# Weak-bias rectification of a two-material thermal diode

## Result and premises

I join two bars end to end, hold the outer ends at two different temperatures, and compare the heat current with the current after the end temperatures are exchanged. For equal lengths and equal conductivities at the mean temperature, the claim is

$$\mathcal R=\frac{|q_{\rm forward}|}{|q_{\rm reverse}|}=1+\frac{(b_1-b_2)D}{4}+O(D^2).$$

Here $D>0$ is the total temperature difference, and $b_1$, $b_2$ are the relative slopes of the two conductivities. Forward bias means that the outer end of segment 1 is hot.

My premises are:

1. Heat flows along one axis $x$ in steady state. The cross-section is uniform and the same for both segments. There are no heat sources and no side losses.
2. Fourier's law holds in each segment, with
$$k_i(T)=k_{i0}\,[1+b_i(T-T_m)],\qquad i=1,2 .$$
3. The end temperatures are $T_m+D/2$ and $T_m-D/2$. Reversal exchanges them, so $T_m$ stays fixed.
4. Both conductivities are positive over this whole range: $|b_i|D/2<1$.
5. The temperature is continuous at the joint. I lift this premise in a later section.
6. The segments have the same conductance per area,
$$g=\frac{k_{10}}{L_1}=\frac{k_{20}}{L_2}.$$

Equal lengths and equal $k_0$ satisfy premise 6. I keep the wider form because the derivation uses $k_{i0}$ and $L_i$ through their quotient alone. Two materials with different conductivities can then be matched by their lengths.

To treat both directions at once, I write $u=T-T_m$ and let $\Delta$ be the signed bias: $u=\Delta/2$ at the outer end of segment 1 and $u=-\Delta/2$ at the outer end of segment 2. Forward bias is $\Delta=D$ and reverse bias is $\Delta=-D$. The flux $q$ is positive from segment 1 to segment 2, and $v$ is the value of $u$ at the joint.

## Integrating Fourier's law

Energy conservation without sources makes $q$ independent of $x$. In segment 1,

$$q\,dx=-k_{10}(1+b_1u)\,du .$$

I integrate from the outer end, where $u=\Delta/2$, to the joint, where $u=v$. The minus sign exchanges the limits on the right:

$$qL_1=k_{10}\int_v^{\Delta/2}(1+b_1u)\,du .$$

Dividing by $k_{10}$ times the unit-free number one and using $L_1/k_{10}=1/g$ gives

$$\frac qg=\frac\Delta2-v+\frac{b_1}{2}\left(\frac{\Delta^2}{4}-v^2\right). \tag{1}$$

In segment 2 the temperature offset runs from $v$ to $-\Delta/2$, so

$$\frac qg=\int_{-\Delta/2}^{v}(1+b_2u)\,du
=\frac\Delta2+v-\frac{b_2}{2}\left(\frac{\Delta^2}{4}-v^2\right). \tag{2}$$

The opposite signs in front of $b_1$ and $b_2$ come from the positions of the segments: one lies on the hot side of the joint and the other on the cold side.

## Temperature of the joint

The two expressions describe the same flux. Subtracting (2) from (1) gives

$$-2v+s\left(\frac{\Delta^2}{4}-v^2\right)=0,
\qquad s=\frac{b_1+b_2}{2}. \tag{3}$$

I need the root that belongs to the physical profile. With positive conductivities and constant $q$, the derivative $dT/dx$ has one sign throughout, so the joint temperature lies between the end temperatures: $|v|\le D/2$.

On this interval the left side of (3) has the derivative

$$-2-2sv=-(1+b_1v)-(1+b_2v)<0,$$

by premise 4. Its values at $v=-D/2$ and $v=D/2$ are $D$ and $-D$. It therefore crosses zero once in the interval.

For $s\ne0$, equation (3) is the quadratic $sv^2+2v-s\Delta^2/4=0$, with roots

$$v=\frac{-1\pm w}{s},\qquad w=\sqrt{1+\frac{s^2D^2}{4}} .$$

The lower sign gives $|v|=(1+w)/|s|\ge2/|s|$. Premise 4 implies $|s|D/2<1$, so this root lies outside the interval. The upper sign remains. Multiplying its numerator and denominator by $w+1$ and using $w^2-1=s^2D^2/4$, I get

$$v=\frac{sD^2}{4(1+w)}. \tag{4}$$

For $s=0$, equation (3) gives $v=0$, which (4) also gives.

The bias enters (4) through its square. The joint therefore has the same temperature in forward and reverse operation. What changes on reversal is which segment covers the range above that temperature and which covers the range below it.

## Flux in the two directions

Adding (1) and (2) removes the terms linear in $v$:

$$\frac{2q}{g}=\Delta+\frac{b_1-b_2}{2}\left(\frac{\Delta^2}{4}-v^2\right). \tag{5}$$

For $s\ne0$, equations (3) and (4) turn the bracket into

$$\frac{\Delta^2}{4}-v^2=\frac{2v}{s}=\frac{D^2}{2(1+w)} .$$

For $s=0$ we have $v=0$ and $w=1$, and both sides equal $D^2/4$. The expression holds in either case. Inserting it in (5) and using $\Delta^2=D^2$, I find

$$q(\Delta)=\frac{g\Delta}{2}\left[1+\frac{(b_1-b_2)\Delta}{4(1+w)}\right]. \tag{6}$$

With

$$\varepsilon=\frac{(b_1-b_2)D}{4(1+w)},$$

the magnitudes are

$$|q_{\rm forward}|=\frac{gD}{2}(1+\varepsilon),\qquad
|q_{\rm reverse}|=\frac{gD}{2}(1-\varepsilon). \tag{7}$$

Both brackets are positive: $w\ge1$ and $|b_1-b_2|D<4$ give $|\varepsilon|<1/2$. The sum of the two magnitudes is $gD$, whatever the slopes. 

The rectification ratio under the stated premises is

$$\mathcal R=\frac{1+\varepsilon}{1-\varepsilon}. \tag{8}$$

## Weak-bias limit

As $D\to0$ with fixed slopes, $w=1+O(D^2)$. Hence

$$\varepsilon=\frac{(b_1-b_2)D}{8}+O(D^3).$$

The geometric series for $1/(1-\varepsilon)$ converts (8) into $\mathcal R=1+2\varepsilon+2\varepsilon^2+O(\varepsilon^3)$, so

$$\boxed{\mathcal R=1+\frac{(b_1-b_2)D}{4}
+\frac{(b_1-b_2)^2D^2}{32}+O(D^3)} \tag{9}$$

The first two terms are the stated result. The small quantity in the expansion is temperature difference times slope, which has no unit.

Three consequences follow from (8) and (9):

- If $b_1=b_2$, then $\varepsilon=0$ and the ratio is one. A temperature-dependent conductivity does not rectify in this matched pair unless the slopes differ.
- If $b_1>b_2$, forward current exceeds reverse current. The larger current flows when the segment with the algebraically larger slope is hot.
- Exchanging the labels changes the sign of $\varepsilon$ and replaces $\mathcal R$ by $1/\mathcal R$. The labels and the definition of forward bias must therefore be stated together.

## Cross-check by adding resistances

I can recover the factor $1/4$ without solving for the joint temperature. Fourier's law gives $-dT=q\,dx/k$, and integration over the whole bar gives

$$\frac{\Delta}{q}=\int\frac{dx}{k}.$$

At lowest order the matched segments share the temperature difference equally. In segment 1, $u$ falls linearly from $\Delta/2$ to zero, with mean $\Delta/4$. In segment 2 its mean is $-\Delta/4$.

To first order, $1/k_i=(1-b_iu)/k_{i0}$. By (3) with $|v|\le D/2$, the joint shifts by at most $|s|\Delta^2/8$. The curvature of the profile is also of order $\Delta^2$, because constant flux gives $u''=-b_i(u')^2/(1+b_iu)$ and the gradient $u'$ is of order $\Delta$. Both corrections enter the resistance beyond first order. Therefore

$$\frac{\Delta}{q}=\frac1g\left[
\left(1-\frac{b_1\Delta}{4}\right)
+\left(1+\frac{b_2\Delta}{4}\right)\right]+O(\Delta^2)
=\frac2g\left[1-\frac{(b_1-b_2)\Delta}{8}\right]+O(\Delta^2).$$

Inversion gives the relative flux change $(b_1-b_2)\Delta/8$. Forward and reverse bias contribute this change with opposite signs, and their ratio doubles it to $(b_1-b_2)D/4$.

## Conductivities that are not linear

For the first-order result I can weaken premise 2. Let each $k_i(T)$ be positive and twice continuously differentiable near $T_m$, and define

$$k_{i0}=k_i(T_m),\qquad
b_i=\frac{1}{k_i}\frac{dk_i}{dT}\bigg|_{T_m}.$$

Taylor's theorem gives $k_i=k_{i0}[1+b_iu+O(u^2)]$. Integration over a range no wider than $D$, with $|u|\le D/2$, adds terms of order $D^3$ to (1) and (2).

Subtracting these equations still gives $v=O(D^2)$, so $v^2=O(D^4)$. Adding them gives

$$\frac{2q}{g}=\Delta+\frac{(b_1-b_2)\Delta^2}{8}+O(D^3).$$

After division by $\Delta$, the new terms are of relative order $D^2$. The coefficient of $D$ in $\mathcal R$ is unchanged. The closed form (8), by contrast, uses the linear law.

## A joint with thermal resistance

Now I replace premise 5 by a joint with constant resistance times area $R_c\ge0$, the same in both directions. The offsets on its two sides are $v_1$ and $v_2$, with $v_1-v_2=R_cq$. I set $J=q/g$ and $r=gR_c$, so that $v_1-v_2=rJ$.

Equation (1) holds with $v_1$ and equation (2) with $v_2$. Their sum is

$$(2+r)J=\Delta+\frac{b_1}{2}\left(\frac{\Delta^2}{4}-v_1^2\right)
-\frac{b_2}{2}\left(\frac{\Delta^2}{4}-v_2^2\right). \tag{10}$$

The linear part of the three equations has the unique solution

$$J=\frac{\Delta}{2+r},\qquad
v_1=-v_2=\frac{r\Delta}{2(2+r)} .$$

By the implicit function theorem, the full solution near zero bias differs from this by $O(\Delta^2)$. Both brackets in (10) are therefore

$$\frac{\Delta^2}{4}\left[1-\frac{r^2}{(2+r)^2}\right]+O(|\Delta|^3).$$

Let $\phi=r/(2+r)$, the fraction of the total temperature difference that falls across the joint at lowest order. Substitution in (10) gives

$$J=\frac{\Delta}{2+r}\left[1+\frac{(b_1-b_2)(1-\phi^2)\Delta}{8}
+O(\Delta^2)\right],$$

and the ratio becomes

$$\mathcal R=1+\frac{(b_1-b_2)D}{4}(1-\phi^2)+O(D^2). \tag{11}$$

For $r=0$ this is the earlier result. A resistive joint reduces the magnitude of the first-order rectification by the fraction $\phi^2$. The reduction is quadratic in $\phi$ because two effects oppose each other: the joint takes temperature difference away from the segments, but it also moves their mean temperatures farther from $T_m$.

## Illustration: sapphire and glass-ceramic near 150 K

I take a model of a sapphire segment joined to a glass-ceramic segment, with no resistance at the joint. The conductivities and slopes below are assumed parameters, so the resulting ratio belongs to this model. I call the glass-ceramic segment 1, which makes it the hot segment in forward bias.

| Quantity | Segment 1: glass-ceramic | Segment 2: sapphire |
|---|---:|---:|
| Length (mm) | 0.1 | 10 |
| Assumed $k_{i0}$ (W m⁻¹ K⁻¹) | 1.5 | 150 |
| Assumed $b_i$ (K⁻¹) | 0.002 | −0.016 |

The lengths match the two conductances per area, both equal to 15000 W m⁻² K⁻¹. Premise 6 is therefore met although the conductivities differ.

The total difference is $D=$ 10 K, with ends at 155 K and 145 K. The larger value of $|b_i|D/2$ is 0.0800, so both conductivities remain positive.

The first-order formula gives

$\mathcal R\approx1+(b_1-b_2)D/4=$ 1.0450.

For comparison, (4) puts the joint 0.0875 K below the mean temperature in both directions. Equation (7) gives a forward flux of 7.669 W cm⁻² and a reverse flux of 7.331 W cm⁻². Their ratio is 1.0460, which exceeds the first-order value by 0.00102. The second-order term in (9) is 0.00101.

The rectification ratio $\mathcal R$ is plotted against the total temperature difference $D$ for this matched pair, with the mean temperature fixed at 150 K and the slopes at $b_1=$ 0.002 K⁻¹ and $b_2=$ −0.016 K⁻¹. The closed form (8) and the first-order formula leave zero bias together, and the closed form then rises increasingly far above the straight line.

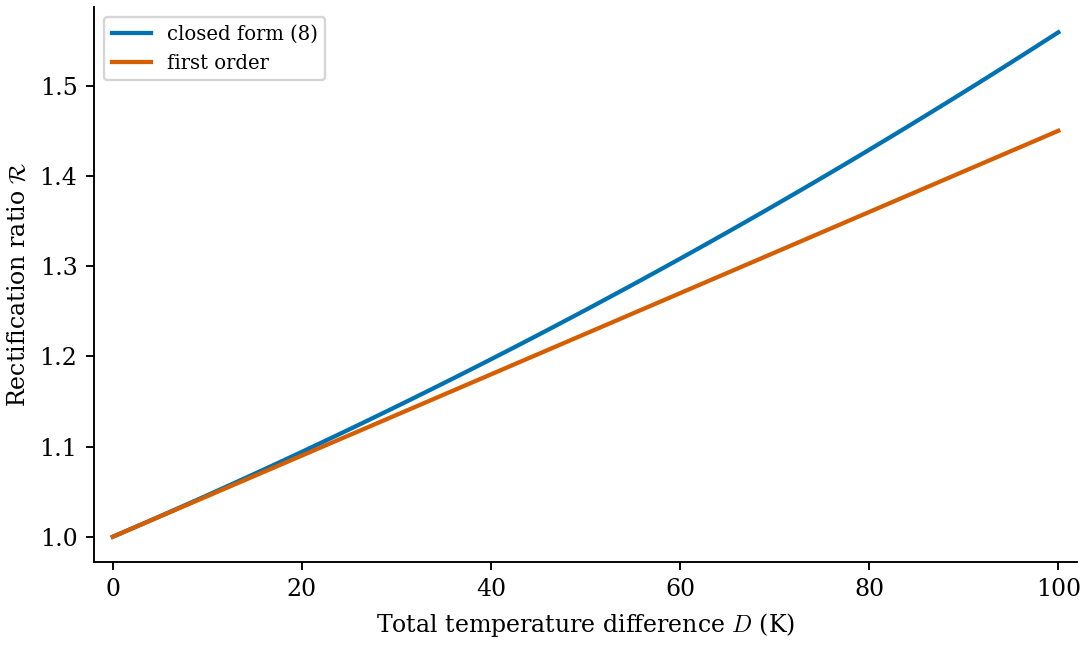

In this model, heat flows more readily from the glass-ceramic to the sapphire than in the opposite direction, and the first-order excess is 4.50 percent.